**Subject: Which density to enter for the 2.7–3.5 V pulse pair**

Hi Ngozi,

Use the top of the blue 2.7–3.5 V block, not the orange one. Both blocks represent the same signal $D$, the difference in relative capacitance recovery after two filling pulses. They come from a simulated, uniformly doped silicon Schottky diode with a known test profile of traps (white curve).

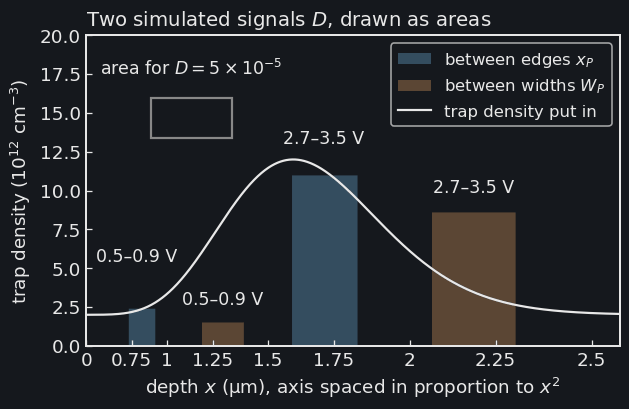

## Why blue

The orange blocks assume that traps fill only down to the depletion width $W_P$ during each pulse. But some free electrons reach further towards the contact, and a few are enough to fill traps. The blue blocks use that shallower filling edge, $x_P$.

Compare each block's top with the white curve directly above its base. The blue tops match the curve's average there. The orange ones miss in opposite directions on the two sides of the peak, so no single correction factor would rescue them.

## Using the areas yourself

A trapped electron at depth $x$ changes the capacitance in proportion to $x$. On an axis spaced as $x^2$, equal areas therefore mean equal signals:

$$\text{density}\times(x_B^2-x_A^2)\propto D,$$

where $x_A$ and $x_B$ are the two filling edges.

The grey rectangle sets the scale. It is as wide as the stretch from 0 to 1 µm, so its base is 1 µm², and its height is about 2.6 units of $10^{12}$ cm⁻³. That area stands for $D=5\times10^{-5}$.

Now suppose another trap profile gives $D=1.0\times10^{-4}$ between edges at 1.25 and 1.50 µm. The area is 5.2 and the base is $1.50^2-1.25^2=0.69$ µm², so the mean density is $5.2/0.69\approx7.5$ units. Had the same signal come from 2.00–2.25 µm, the base would be 1.06 µm² and the density only 4.9.

Keep this scale only while doping, resting voltage, temperature and readout times stay the same, and traps remain scarce compared with donors.

Best,
Mateus